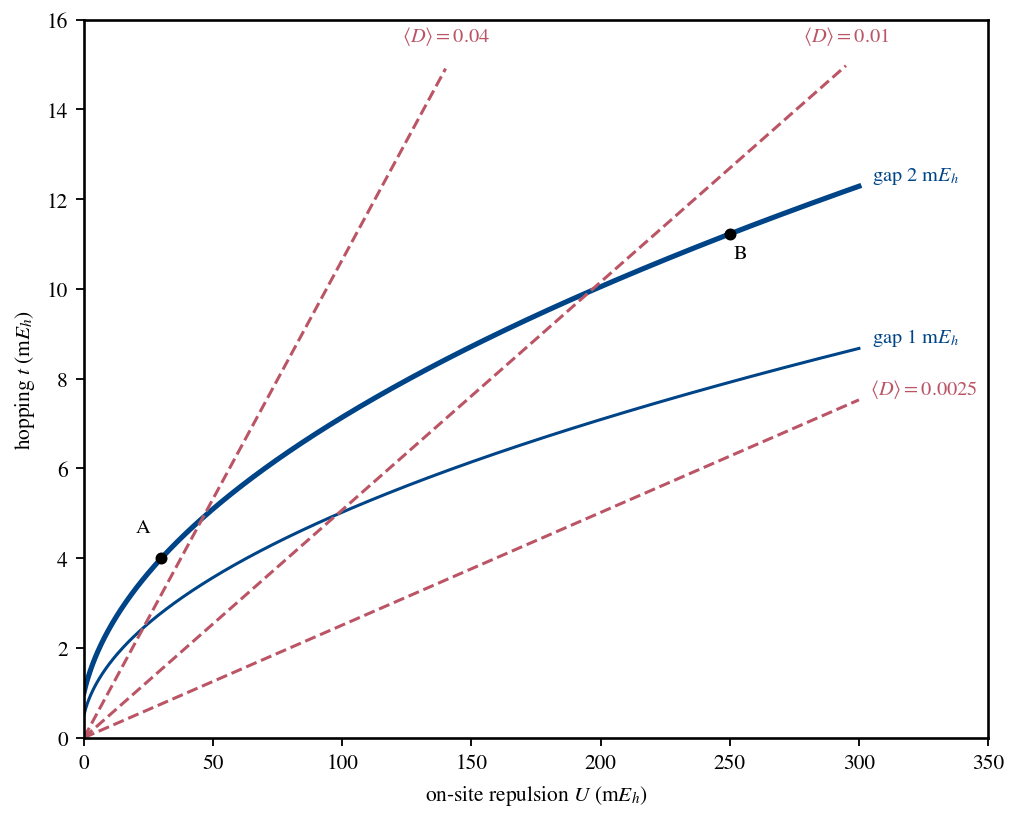

# Choosing a spin pair

Two electrons share two sites in the Hubbard model, solved exactly. Blue curves hold the singlet–triplet gap fixed. Dashed lines hold fixed $\langle D\rangle$, the mean number of doubly occupied sites in the singlet ground state.

You need a gap of 2 m$E_h$ and $\langle D\rangle\le0.01$, so that the electrons act nearly as two localized spins. Choose the pair $(U,t)$ with the smallest hopping. Starting from design A, must $t$ rise or fall?

## Solution

Stay on the thick blue curve. Lower $\langle D\rangle$ means a smaller ratio $t/U$, so the allowed part lies on or below the middle dashed line. A fails and B passes, but B uses more hopping than necessary. The best choice is where the two lines cross, near $U=195$ and $t=10$ m$E_h$.

Check the gap:

$$\frac{\sqrt{U^2+16t^2}-U}{2}=\frac{199.1-195}{2}\approx2.0\ \mathrm{m}E_h.$$

So $t$ must **rise** from A, to about two and a half times its value, even though the electrons are to share a site less often. For $U\gg t$, the gap is about $4t^2/U$ and $\langle D\rangle\approx4t^2/U^2$, hence

$$\langle D\rangle\approx\frac{\text{gap}}{U}.$$

Larger $U$ suppresses double occupancy, and larger $t$ restores the gap.